## The claim

**Student:** An F12 pair function carries a correlation factor $f$ that depends on the distance between the electrons. That couples all six coordinates, so why should its integrals over Gaussians have closed forms?

**Lecturer:** Fix the conventions first. Use atomic units, real centres $\mathbf P,\mathbf Q$ and exponents $p,q,\gamma>0$. With $\mathbf r=\mathbf r_1-\mathbf r_2$ and $r=|\mathbf r|$, define $G_0$ for a kernel $g(r)$ by

$$\iint e^{-p|\mathbf r_1-\mathbf P|^2}g(r)\,e^{-q|\mathbf r_2-\mathbf Q|^2}d^3r_1\,d^3r_2=\left(\frac{\pi}{p+q}\right)^{3/2}G_0[g].\tag{1}$$

Abbreviate

$$\mathbf R=\mathbf P-\mathbf Q,\quad \rho=\frac{pq}{p+q},\quad T=\rho R^2,\quad s=\rho+\gamma,\quad \sigma=\rho+2\gamma,$$

and let $F_0(x)=\int_0^1e^{-xt^2}dt$ be the Boys function. For the Gaussian geminal $f=e^{-\gamma r^2}$ I claim

$$G_0[f]=\left(\frac{\pi}{s}\right)^{3/2}e^{-\gamma T/s},\tag{2}$$

$$G_0[f/r]=\frac{2\pi}{s}\,e^{-\gamma T/s}\,F_0\!\left(\frac{\rho T}{s}\right).\tag{3}$$

With the kinetic operator of the pair, $\hat K=\hat T_1+\hat T_2=-\tfrac12(\nabla_1^2+\nabla_2^2)$, I also claim

$$C\equiv[f,[\hat K,f]]=2f'(r)^2,\tag{4}$$

$$G_0[C]=8\gamma^2\left(\frac{3}{2\sigma}+\frac{\rho T}{\sigma^2}\right)\left(\frac{\pi}{\sigma}\right)^{3/2}e^{-2\gamma T/\sigma}.\tag{5}$$

## First derivation: position space

**Student:** Your right-hand sides contain $p$ and $q$ through the single combination $\rho$. Where did the rest go?

**Lecturer:** Change variables to $\mathbf r$ and $\mathbf X=(p\mathbf r_1+q\mathbf r_2)/(p+q)$. The Jacobian has modulus one. With $\mathbf X_0=(p\mathbf P+q\mathbf Q)/(p+q)$, expanding the squares gives

$$p|\mathbf r_1-\mathbf P|^2+q|\mathbf r_2-\mathbf Q|^2=(p+q)|\mathbf X-\mathbf X_0|^2+\rho|\mathbf r-\mathbf R|^2.$$

The kernel does not contain $\mathbf X$, so the $\mathbf X$ integral supplies the prefactor in (1) and leaves

$$G_0[g]=\int e^{-\rho|\mathbf r-\mathbf R|^2}g(r)\,d^3r.\tag{6}$$

Now absorb the geminal by completing the square:

$$\rho|\mathbf r-\mathbf R|^2+\gamma r^2=s|\mathbf r-\mathbf D|^2+\frac{\gamma T}{s},\qquad \mathbf D=\frac{\rho}{s}\mathbf R.\tag{7}$$

The Gaussian centred at $\mathbf D$ integrates to $(\pi/s)^{3/2}$, which proves (2).

**Student:** That shift does not dispose of $f/r$. The Gaussian sits at $\mathbf D$, but the singularity stays at the origin.

**Lecturer:** Then keep the origin and put the polar axis along $\mathbf D$. Integrating over the angles gives

$$\begin{aligned}\int\frac{e^{-s|\mathbf r-\mathbf D|^2}}{r}\,d^3r&=\frac{\pi}{sD}\int_0^\infty\left[e^{-s(r-D)^2}-e^{-s(r+D)^2}\right]dr\\&=\frac{\pi}{sD}\int_{-D}^{D}e^{-sx^2}dx=\frac{2\pi}{s}F_0(sD^2).\end{aligned}\tag{8}$$

The two shifted integrals start at $-D$ and $+D$, so their difference covers the interval between. The last step sets $x=Dt$, and $D=0$ follows by continuity. Since $sD^2=\rho T/s$, restoring the factor $e^{-\gamma T/s}$ proves (3).

**Student:** Now (4). The operator $\hat K$ differentiates the wave function twice, yet your result does not differentiate it at all.

**Lecturer:** Let $\nabla$ act on $\mathbf r$, so that $\nabla_1f=\nabla f$ and $\nabla_2f=-\nabla f$. The product rule gives, for a pair function $\psi$,

$$[\hat K,f]\psi=-(\nabla^2f)\,\psi-\nabla f\cdot(\nabla_1-\nabla_2)\psi.$$

The first term is a multiplication and commutes with $f$. In the second commutator the derivatives of $\psi$ cancel, leaving

$$C\psi=\left[\nabla f\cdot(\nabla_1-\nabla_2)f\right]\psi=2|\nabla f|^2\psi.$$

For a radial function $|\nabla f|^2=f'(r)^2$, which proves (4). Each electron contributes one $f'^2$.

**Student:** For the geminal that is $C=8\gamma^2r^2e^{-2\gamma r^2}$, a third kernel. Don't we need a new integral?

**Lecturer:** Differentiate in the geminal exponent. Call it $\lambda$, so that the derivative leaves the prefactor $8\gamma^2$ untouched. Then $r^2e^{-\lambda r^2}=-\partial_\lambda e^{-\lambda r^2}$, and (2) gives

$$G_0[r^2e^{-\lambda r^2}]=\left[\frac{3}{2(\rho+\lambda)}+\frac{\rho T}{(\rho+\lambda)^2}\right]G_0[e^{-\lambda r^2}].$$

Set $\lambda=2\gamma$ and multiply by $8\gamma^2$ to obtain (5).

## Second derivation: momentum space

**Student:** All three integrals rested on (7), and the commutator on the product rule. Can you do without both?

**Lecturer:** Yes. Define $\tilde g(\mathbf k)=\int g\,e^{-i\mathbf k\cdot\mathbf r}d^3r$ and use the standard Gaussian transform

$$\tilde f(k)=(\pi/\gamma)^{3/2}e^{-k^2/(4\gamma)}.$$

For an integrable kernel, the convolution theorem and Parseval's theorem turn the left side of (1) into

$$\left(\frac{\pi^2}{pq}\right)^{3/2}\int\frac{d^3k}{(2\pi)^3}\,e^{-k^2/(4p)-k^2/(4q)}\,e^{i\mathbf k\cdot\mathbf R}\,\tilde g(k).$$

Because $1/p+1/q=1/\rho$ and $pq=\rho(p+q)$,

$$G_0[g]=\left(\frac{\pi}{\rho}\right)^{3/2}\int\frac{d^3k}{(2\pi)^3}\,e^{-k^2/(4\rho)}\,e^{i\mathbf k\cdot\mathbf R}\,\tilde g(k).\tag{9}$$

If $\tilde g=e^{-ck^2/4}$ with $c\ge0$, this is the inverse transform of a Gaussian and equals

$$M(c)=(1+\rho c)^{-3/2}\exp\!\left(-\frac{T}{1+\rho c}\right).\tag{10}$$

For the geminal, $c=1/\gamma$ and $1+\rho c=s/\gamma$. Thus $G_0[f]=(\pi/\gamma)^{3/2}M(1/\gamma)$, which is (2).

**Student:** But the transform of $f/r$ is not a Gaussian, so (10) does not apply.

**Lecturer:** It is a superposition of Gaussians. Angular integration gives the transform as $4\pi Y(k)/k$, where $Y(k)=\int_0^\infty e^{-\gamma r^2}\sin kr\,dr$. Differentiating in $k$ and integrating by parts yields

$$2\gamma Y'+kY=1,\qquad Y(0)=0.$$

The integrating factor $e^{k^2/(4\gamma)}$ solves this equation. Writing the integration variable as $ku$, we get

$$\frac{4\pi Y(k)}{k}=\frac{2\pi}{\gamma}\int_0^1e^{-k^2(1-u^2)/(4\gamma)}du.$$

Apply (10) under the integral with $c=(1-u^2)/\gamma$:

$$G_0[f/r]=2\pi\sqrt\gamma\int_0^1(s-\rho u^2)^{-3/2}\exp\!\left(-\frac{\gamma T}{s-\rho u^2}\right)du.$$

**Student:** That does not look like a Boys function.

**Lecturer:** Substitute $t=u\sqrt{\gamma/(s-\rho u^2)}$, which rises from 0 to 1 as $u$ does. Then

$$dt=\frac{s\sqrt\gamma\,du}{(s-\rho u^2)^{3/2}},\qquad\frac{\gamma}{s-\rho u^2}=\frac{\gamma+\rho t^2}{s}.$$

The expression becomes $(2\pi/s)\,e^{-\gamma T/s}\int_0^1e^{-\rho Tt^2/s}dt$, which is (3).

**Student:** And the commutator, with no product rule?

**Lecturer:** Multiplication by $E_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}$ sends a plane wave with electron momenta $(\mathbf k_1,\mathbf k_2)$ to one with $(\mathbf k_1+\mathbf k,\mathbf k_2-\mathbf k)$. Its kinetic energy is then

$$\varepsilon(\mathbf k)=\varepsilon(\mathbf 0)+\mathbf k\cdot(\mathbf k_1-\mathbf k_2)+k^2.$$

Acting on the original plane wave, the four terms of $[E_{\mathbf k},[\hat K,E_{\mathbf l}]]$ give $E_{\mathbf k+\mathbf l}$ times

$$\varepsilon(\mathbf k)+\varepsilon(\mathbf l)-\varepsilon(\mathbf 0)-\varepsilon(\mathbf k+\mathbf l)=-2\,\mathbf k\cdot\mathbf l.$$

The electron momenta have dropped out, so this double commutator is a multiplication operator. Superposing the Fourier components of both factors $f$ gives

$$C=2\iint\frac{d^3k\,d^3l}{(2\pi)^6}\,(i\mathbf k)\cdot(i\mathbf l)\,\tilde f(k)\tilde f(l)\,e^{i(\mathbf k+\mathbf l)\cdot\mathbf r}=2\,\nabla f\cdot\nabla f,$$

which is (4).

**Student:** You still owe me (5), and you may not borrow it from the first route.

**Lecturer:** Put $\mathbf k=\boldsymbol\kappa/2+\mathbf w$ and $\mathbf l=\boldsymbol\kappa/2-\mathbf w$ in the double integral, and read off the transform of $C$:

$$\begin{aligned}\tilde C(\kappa)&=2\left(\frac{\pi}{\gamma}\right)^3e^{-\kappa^2/(8\gamma)}\int\frac{d^3w}{(2\pi)^3}\left(w^2-\frac{\kappa^2}{4}\right)e^{-w^2/(2\gamma)}\\&=\left(\frac{\pi}{2\gamma}\right)^{3/2}\left(6\gamma-\frac{\kappa^2}{2}\right)e^{-\kappa^2/(8\gamma)}.\end{aligned}$$

In (9), a factor $\kappa^2$ multiplying $e^{-c\kappa^2/4}$ acts as $-4\,\partial_c$. Hence

$$G_0[C]=\left(\frac{\pi}{2\gamma}\right)^{3/2}\left[6\gamma M(c)+2M'(c)\right]_{c=1/(2\gamma)}.$$

At this point $1+\rho c=\sigma/(2\gamma)$, so $2M'/M=-6\gamma\rho/\sigma+8\gamma^2\rho T/\sigma^2$. Using $6\gamma-6\gamma\rho/\sigma=12\gamma^2/\sigma$ gives (5).

## The $1s^2$ pair of Li⁺

**Student:** What do these formulas give for two electrons on one nucleus?

**Lecturer:** Assume a model of Li⁺, with $Z$ = 3, in which both electrons occupy one Gaussian $\varphi=(2a/\pi)^{3/4}e^{-ar_i^2}$ in a spin singlet. Call the spatial product $\Phi$. Then $p=q=2a$, $\rho=a$ and $T=0$, and the pair average is $\langle g\rangle=(a/\pi)^{3/2}G_0[g]$.

Each electron has kinetic energy $3a/2$. Equation (8) with $D=0$ and exponent $2a$ gives the nuclear attraction, and (3) as $\gamma\to0$ gives the repulsion. The energy is

$$E(a)=3a-4Z\sqrt{2a/\pi}+2\sqrt{a/\pi}.$$

It is least at $a=(2\sqrt2\,Z-1)^2/(9\pi)$, which is 1.98 bohr⁻². With an assumed geminal exponent $\gamma$ of 1 bohr⁻², the model gives:

| Average | Closed form | Value |
|---|---|---|
| $\langle f\rangle$ | $[a/(a+\gamma)]^{3/2}$ | 0.542 |
| $\langle f/r\rangle$ | $2a^{3/2}/[\sqrt\pi\,(a+\gamma)]$ | 1.06 hartree |
| $\langle C\rangle$ | $12\gamma^2a^{3/2}/(a+2\gamma)^{5/2}$ | 1.06 hartree |

Expanding the commutators gives $f\hat Kf=\tfrac12(f^2\hat K+\hat Kf^2)+\tfrac12C$. The squared slope of $f$ therefore contributes 0.529 hartree to the matrix element $\langle f\Phi|\hat K|f\Phi\rangle$.

**Student:** A narrower geminal is steeper. Shouldn't $\langle C\rangle$ grow without bound with $\gamma$?

**Lecturer:** The squared slope scales as $\gamma$, but the volume it occupies scales as $\gamma^{-3/2}$, so $\langle C\rangle$ falls as $\gamma^{-1/2}$ at large $\gamma$. From the closed form,

$$\frac{\partial\ln\langle C\rangle}{\partial\gamma}=\frac{2a-\gamma}{\gamma(a+2\gamma)}.$$

The maximum lies at $\gamma=2a$, here 3.96 bohr⁻², where $\langle C\rangle$ is 1.70 hartree.

How do the averages change as the geminal narrows? The plot shows $\langle C\rangle$ and $\langle f/r\rangle$ against $\gamma$ on logarithmic axes, with the Li⁺ orbital fixed at $a$ = 1.98 bohr⁻². While $\langle f/r\rangle$ falls steadily from the Coulomb repulsion, $\langle C\rangle$ first rises as $\gamma^2$, peaks at $\gamma=2a$, and then approaches its $\gamma^{-1/2}$ limit from below.

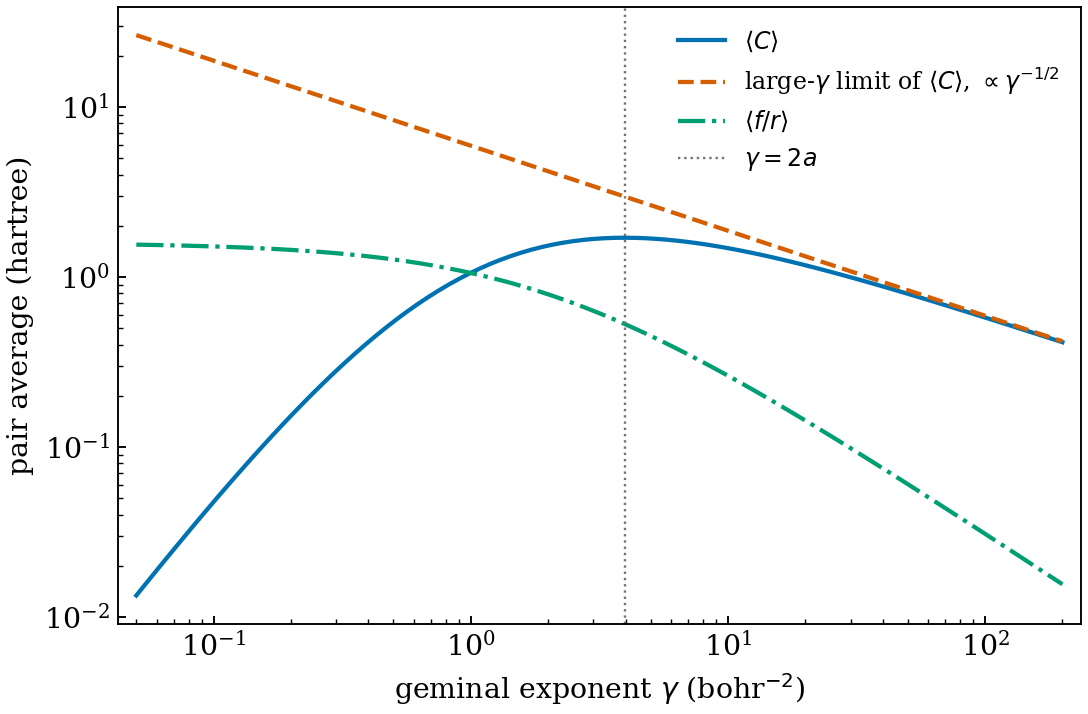

## What each route assumes

**Student:** The answers agree. Does that mean the premises are the same?

**Lecturer:** Some are shared. Both routes take spherical Gaussian distributions with $p,q>0$ and a kernel that is a function of $r$. For (4), both take $f$ as a multiplication operator and $\hat K$ as the nonrelativistic kinetic energy of two unit masses.

The position route needs absolute convergence, to change variables and to differentiate under the integral. That means $s>0$ for (2) and (3), and $\sigma>0$ for (5). It therefore extends to zero and negative $\gamma$ within those bounds. At $\gamma=0$, (3) becomes the Coulomb result $2\pi F_0(T)/\rho$.

Its proof of (4) is local and holds wherever $f$ and $\psi$ are twice differentiable. For example, $f=r$ gives $C=2$ at every $r>0$.

**Student:** And the momentum route cannot handle that example?

**Lecturer:** Not with the premises we used. It needs an integrable kernel, so that $\tilde g$ is an ordinary integral. For our kernels this requires $\gamma>0$, and the Coulomb result is reached as the limit $\gamma\to0^+$. Superposing the commutators is justified when $\int(1+k^2)|\tilde f|\,d^3k$ is finite and $\psi$ is smooth and rapidly decreasing. The Gaussian geminal meets that condition, whereas $f=r$ has no ordinary transform.

In place of the product rule, this route uses the premise that kinetic energy is quadratic in momentum. That makes the second difference of $\varepsilon$ independent of the electron momenta, so $C$ is a kernel that can be inserted in (1).